Dear colleague,

The number of negative muons captured by nuclei in your chip, per unit volume and time at a depth $x$ below its surface, is

$$C(x)=J(E_x)\,S(E_x)\,e^{-A(E_x)}\left[1-\frac{Q\tau}{\tau_0}\right].\tag{1}$$

Here $J$ is the spectrum arriving at the silicon, $S$ the stopping power of silicon, and $E_x$ the energy whose range in silicon is $x$. In the bracket, $\tau$ is the mean lifetime of a muon bound in silicon, $\tau_0$ the free lifetime and $Q$ the bound-decay factor. The factor $e^{-A}$ is the probability of surviving the slowing down, and for $A\ll1$ the result reduces to $J(E_x)S(E_x)[1-Q\tau/\tau_0]$. I derive (1), together with the effect of the concrete floor above the chip, first by following single muons and then by solving a transport equation.

## Premises and notation

1. **Geometry.** A homogeneous floor of thickness $d$ lies above a chip of homogeneous silicon, with no loss of muons or energy between them. The beam is steady, laterally uniform and normally incident. The number of negative muons per unit area and time with kinetic energy between $E$ and $E+dE$ is $J_0(E)\,dE$ above the floor and $J(E)\,dE$ at the silicon surface. The spectrum $J_0$ is continuous and has a finite integral.
2. **Slowing down.** Muons move on straight lines and lose energy continuously, without fluctuations, according to $dE/dx=-S(E)$. The stopping power is an energy per unit length, smooth and positive for $E>0$. No muons are created in the floor or the chip.
3. **Loss in flight.** A moving muon can disappear by decay and by no other process. With rest energy $M$, Lorentz factor $\gamma=1+E/M$ and speed $v=\beta c$, its decay rate in the laboratory is $1/(\gamma\tau_0)$. Its decay probability per unit path is therefore $\kappa(E)=1/(\beta\gamma c\tau_0)$.
4. **Bound muons.** A muon that reaches $E=0$ is bound at once to an atom at that place and stays there; I call this a *stop*. It then either decays, at the constant rate $\Lambda_d=Q/\tau_0$ that defines $Q$, or is absorbed by the nucleus; I call the latter a *capture*. The lifetime $\tau$ is the mean time from the stop to the disappearance by either process.

Both derivations use the integrals

$$R(E)=\int_0^E\frac{dE'}{S(E')},\qquad A(E)=\int_0^E\frac{\kappa(E')}{S(E')}\,dE'.\tag{2}$$

I take both to be finite at finite $E$, and $R$ to grow without bound as $E\to\infty$. Since $S>0$, the function $R$ increases strictly, and $R(E_x)=x$ has one solution for each depth. The subscript $f$ marks the corresponding functions of the floor: $S_f$, $R_f$ and $A_f$. No muon travels backward, so material beyond $x$ has no effect at $x$, and the silicon may be treated as a half-space.

## First derivation: the fate of each muon

**Where it stops.** Along a path in silicon, $dR/dx=(1/S)(-S)=-1$. A muon entering with energy $E$ thus reaches zero energy at the depth $R(E)$, which is its range. On the way it spends the path length $dE'/S(E')$ in each energy interval $dE'$. The probability that it does not decay before stopping is

$$\exp\left(-\int\kappa\,dx\right)=e^{-A(E)}.$$

The muons that stop between the surface and the depth $x$ are the survivors among those that entered with $E<E_x$. Their number per unit area and time is

$$F(x)=\int_0^{E_x}J(E)\,e^{-A(E)}\,dE.$$

The number of stops per unit volume and time is $G=dF/dx$. Differentiating $R(E_x)=x$ gives $dE_x/dx=S(E_x)$, so

$$G(x)=J(E_x)\,S(E_x)\,e^{-A(E_x)}.\tag{3}$$

The stopping power enters at the *incident* energy because it converts a slice of depth $dx$ into the band of incident energies, of width $S(E_x)\,dx$, that ends in that slice.

**What the floor does.** The residual range in the floor also falls by one unit per unit path. A muon leaving the floor with energy $E$ therefore entered it with the energy $E_0$ given by $R_f(E_0)=R_f(E)+d$. At fixed $d$ this implies $dE_0/S_f(E_0)=dE/S_f(E)$. The muon survives the crossing with probability $e^{A_f(E)-A_f(E_0)}$. Equating $J(E)\,dE$ to the surviving part of $J_0(E_0)\,dE_0$ gives

$$J(E)=J_0(E_0)\,\frac{S_f(E_0)}{S_f(E)}\,e^{A_f(E)-A_f(E_0)}.\tag{4}$$

**How it ends.** Let $U(t)$ be the probability that a muon is still present a time $t$ after its stop. Decay alone would leave $e^{-\Lambda_dt}$, so $U(t)\le e^{-\Lambda_dt}$. The boundary term then vanishes in an integration by parts, and the mean lifetime is

$$\tau=\int_0^\infty t\left(-\frac{dU}{dt}\right)dt=\int_0^\infty U(t)\,dt.$$

The probability of a decay between $t$ and $t+dt$ is $\Lambda_dU(t)\,dt$, and the total decay probability is consequently $\Lambda_d\tau$. Every muon that does not decay is captured, so the capture probability is

$$\eta=1-\Lambda_d\tau=1-\frac{Q\tau}{\tau_0}.\tag{5}$$

The bound on $U$ gives $\tau\le\tau_0/Q$, which keeps $\eta$ between 0 and 1. In a steady beam the delay between stop and capture does not alter the rate, so $C=\eta G$. With (3) and (5), this is (1).

## Second derivation: transport and rate equations

**The balance in depth and energy.** Let $n(x,E)\,dE$ be the number of moving muons per unit volume in the interval $dE$. Their current along $x$ is $vn$, and their current along the energy axis is $-vSn$. The continuity equation with decay is

$$\frac{\partial n}{\partial t}+\frac{\partial(vn)}{\partial x}-\frac{\partial(vSn)}{\partial E}=-\frac{n}{\gamma\tau_0}.$$

In the steady state the spectral flux $\phi=vn$ obeys

$$\frac{\partial\phi}{\partial x}-\frac{\partial(S\phi)}{\partial E}=-\kappa\phi,\qquad\phi(0,E)=J(E).\tag{6}$$

Muons join the bound population by flowing out through the boundary $E=0$. The source of bound muons is thus $G(x)=\lim_{E\to0}S(E)\,\phi(x,E)$.

**Solution by Laplace transform.** For $s>0$ define

$$g(s,E)=S(E)\int_0^\infty e^{-sx}\,\phi(x,E)\,dx.$$

The transform of $\partial\phi/\partial x$ is $sg/S-J$, so (6) becomes an ordinary differential equation in energy:

$$\frac{\partial g}{\partial E}-\frac{s+\kappa}{S}\,g=-J.$$

By (2), its integrating factor is $e^{-sR-A}$:

$$\frac{\partial}{\partial E}\left[g\,e^{-sR-A}\right]=-J\,e^{-sR-A}.$$

I require $g$ to stay bounded as $E\to\infty$, which excludes the growing homogeneous solution $e^{sR+A}$. Integration from $E$ to infinity then gives

$$g(s,E)=\int_E^\infty J(E')\,e^{-s[R(E')-R(E)]}\,e^{A(E)-A(E')}\,dE'.$$

Substitute $u=R(E')-R(E)$, for which $dE'=S(E')\,du$:

$$g(s,E)=\int_0^\infty e^{-su}\,J(E')\,S(E')\,e^{A(E)-A(E')}\,du.$$

The right side is itself a Laplace transform, in the variable $u$. By Lerch's theorem, two continuous functions with the same transform coincide. Hence

$$S(E)\,\phi(x,E)=J(E')\,S(E')\,e^{A(E)-A(E')},\qquad R(E')=R(E)+x.\tag{7}$$

As $E\to0$, both $R(E)$ and $A(E)$ vanish and $E'$ tends to $E_x$. The outflow is therefore $G(x)=J(E_x)S(E_x)e^{-A(E_x)}$, in agreement with (3). Equation (6) also governs the floor, with $S_f$ in place of $S$ and $J_0$ as the boundary value. Its solution (7), taken at the depth $d$ and divided by $S_f(E)$, is the transmitted spectrum (4).

**The bound population.** Let $N(x,t)$ be the number of bound muons per unit volume, and give each of them the same constant capture rate $\Lambda_c$. Then

$$\frac{\partial N}{\partial t}=G-(\Lambda_c+\Lambda_d)\,N,\qquad C=\Lambda_cN.\tag{8}$$

With the source removed, $N$ falls exponentially at the rate $\Lambda_c+\Lambda_d$. This identifies $1/\tau=\Lambda_c+Q/\tau_0$. With a steady source, (8) has the stationary solution $N=G\tau$, and

$$C=\left(\frac1\tau-\frac{Q}{\tau_0}\right)G\tau=G\left[1-\frac{Q\tau}{\tau_0}\right].$$

This is again (1).

## The chip beneath the floor

If you know the spectrum above the floor, insert (4) into (1):

$$C(x)=\eta\,J_0(E_0)\,S_f(E_0)\,\frac{S(E_x)}{S_f(E_x)}\,W.\tag{9}$$

Here $E_0$ solves $R_f(E_0)=R_f(E_x)+d$, and

$$W=\exp\left[-A_f(E_0)+A_f(E_x)-A(E_x)\right]$$

is the probability of surviving the flight through both materials. The ratio of the two stopping powers is taken at the energy with which the muon crosses from one material into the other. The factor $\eta$ belongs to silicon, where the muon is bound.

For numbers I use a model in which every parameter is an assumed round value, so the results are the model's and not those of real silicon or concrete. The stopping powers are $S=k/\beta^2$ and $S_f=k_f/\beta^2$, with $k$ = 4 MeV/cm and $k_f$ = 4.2 MeV/cm. For the muon I assume $M$ = 106 MeV, $\tau_0$ = 2200 ns, $\tau$ = 750 ns and $Q$ = 0.99, which give $\eta$ = 0.662. The assumed spectrum is

$$J_0(E)=\frac{2\Phi E_*^2}{(E+E_*)^3},$$

with total flux $\Phi$ = 80 m⁻² s⁻¹ and energy scale $E_*$ = 5000 MeV.

With $\beta^2=1-1/\gamma^2$ and $dE=M\,d\gamma$, the integrals (2) are

$$R(E)=\frac{E^2}{k(E+M)},\qquad A(E)=\frac{M}{kc\tau_0}\left(\operatorname{arcosh}\gamma-\beta\right),$$

and the same expressions with $k_f$ hold in the floor. The range conditions become quadratic equations, solved by

$$E_x=\mathcal E(kx),\qquad E_0=\mathcal E(k_fd+kx),\qquad\mathcal E(w)=\tfrac12\left(w+\sqrt{w^2+4Mw}\right).$$

Equation (9) reduces to

$$C(x)=\eta\,J_0(E_0)\,\frac{k}{\beta_0^2}\,W,\tag{10}$$

where $\beta_0$ is the value of $\beta$ at $E_0$. For $d>0$ this stays finite at the silicon surface. Although $S(E_x)$ diverges as $x\to0$, the transmitted spectrum (4) vanishes there in proportion to $1/S_f(E_x)$.

Equation (10) depends on the floor mainly through $k/\beta_0^2$ and $J_0(E_0)$, and to separate the two I plot $C$ against $d$ at the fixed depth $x$ = 0.1 mm, both in full and with $k/\beta_0^2$ replaced by $k$. The capture density is nearly constant for $k_fd\ll kx$ and then falls, because the muons that stop at this depth arrive faster and come from a narrower band of energies. The curves merge as $\beta_0$ approaches 1, and the steep fall around and beyond $k_fd=E_*$ is that of the assumed spectrum.

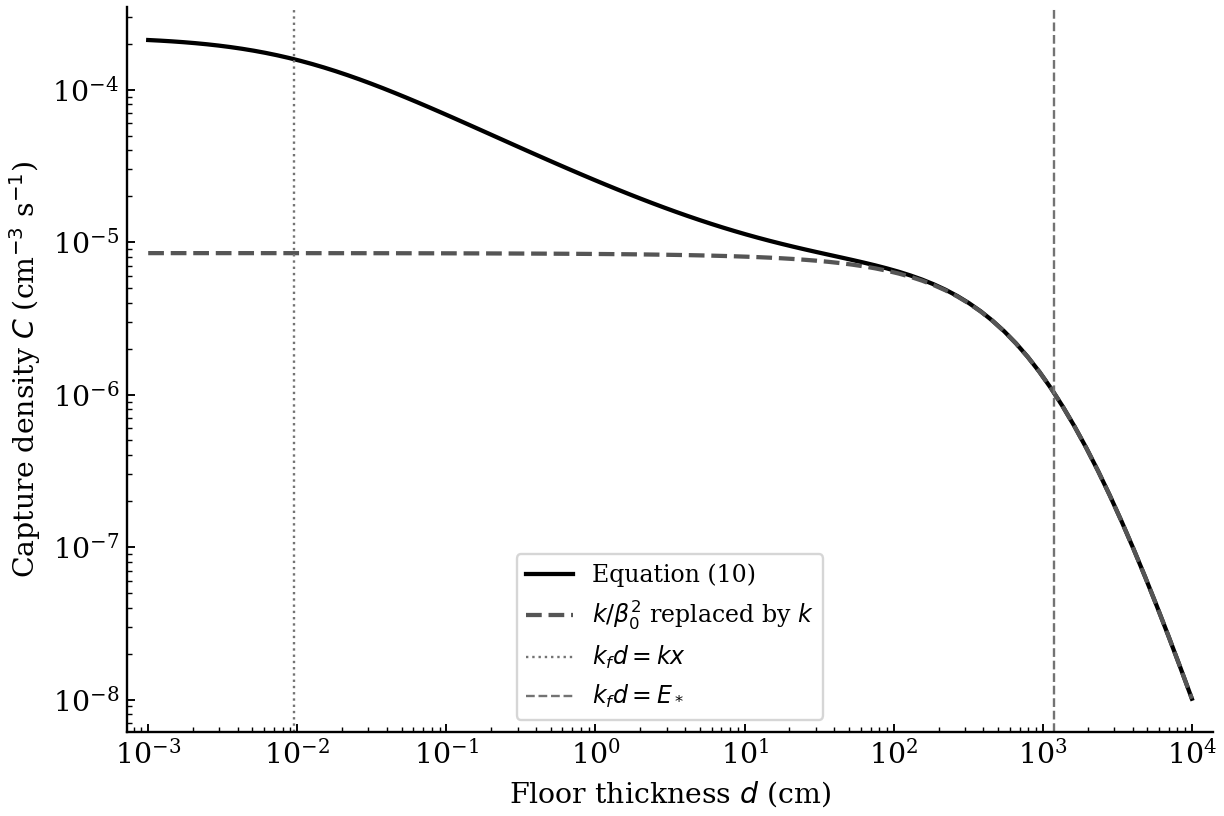

At the depth $x$ = 0.1 mm, where $E_x$ = 2.08 MeV, the model gives:

| Floor thickness $d$ (cm) | $E_0$ (MeV) | Decay in flight, $1-W$ | $C$ (cm⁻³ s⁻¹) |
|---|---|---|---|
| 30 | 195 | 2.94 × 10⁻⁴ | 8.63 × 10⁻⁶ |
| 100 | 508 | 5.57 × 10⁻⁴ | 6.54 × 10⁻⁶ |
| 300 | 1360 | 8.88 × 10⁻⁴ | 4.14 × 10⁻⁶ |

Take a chip of thickness 0.5 mm and area 1 cm² under the thinnest of these floors. The muons that stop in it come from a band of incident energies that begins at 195 MeV and is 0.228 MeV wide. The capture density falls by 0.035 percent from the front face to the back, and its integral over the chip is 4.32 × 10⁻⁷ captures per second.

The probability $1-e^{-A(E_x)}$ of decay within the silicon grows with depth and reaches 3.4 × 10⁻⁶ at the back face. In this model you may therefore drop the exponential from (1) with a relative error below $10^{-5}$, provided $J$ is the spectrum at the silicon surface.

## What each route assumes

**Both routes** rest on premises 1 to 4. Straight paths make depth equal to path length, and energy loss without fluctuations ties each incident energy to a single depth. A constant bound-decay rate, with capture as the one competing process, produces the bracket. Since these premises are shared, the agreement of the two derivations checks the reasoning and leaves the premises themselves untested.

**The first route** needs a trajectory for each muon and an invertible relation between energy and range. It takes no derivative of the spectrum. It also makes no assumption about the capture rate, which may change with the time since the stop or differ from one muon to another. If the bound muons fall into groups with different lifetimes and a common $Q$, equation (1) still holds, with $\tau$ the average of those lifetimes weighted by each group's share of the stops. The steadiness of the beam serves to turn counts into rates. If you replace $J$ by a fluence per unit energy, the same argument gives the total number of captures per unit volume from an exposure of any time profile.

**The second route** works with mean densities and follows no individual muon. It needs a flux that is differentiable in depth and energy, a Laplace transform that exists and stays bounded at high energy, and a stationary state. It also needs a single constant capture rate, so that the bound muons form one population with an exponential lifetime. With that stronger premise, (8) determines the approach to the stationary state as well. If stops begin at a constant rate at $t=0$ in silicon that holds no bound muons, then $N=G\tau(1-e^{-t/\tau})$, and the capture density rises to the value (1) as $\eta G\,(1-e^{-t/\tau})$.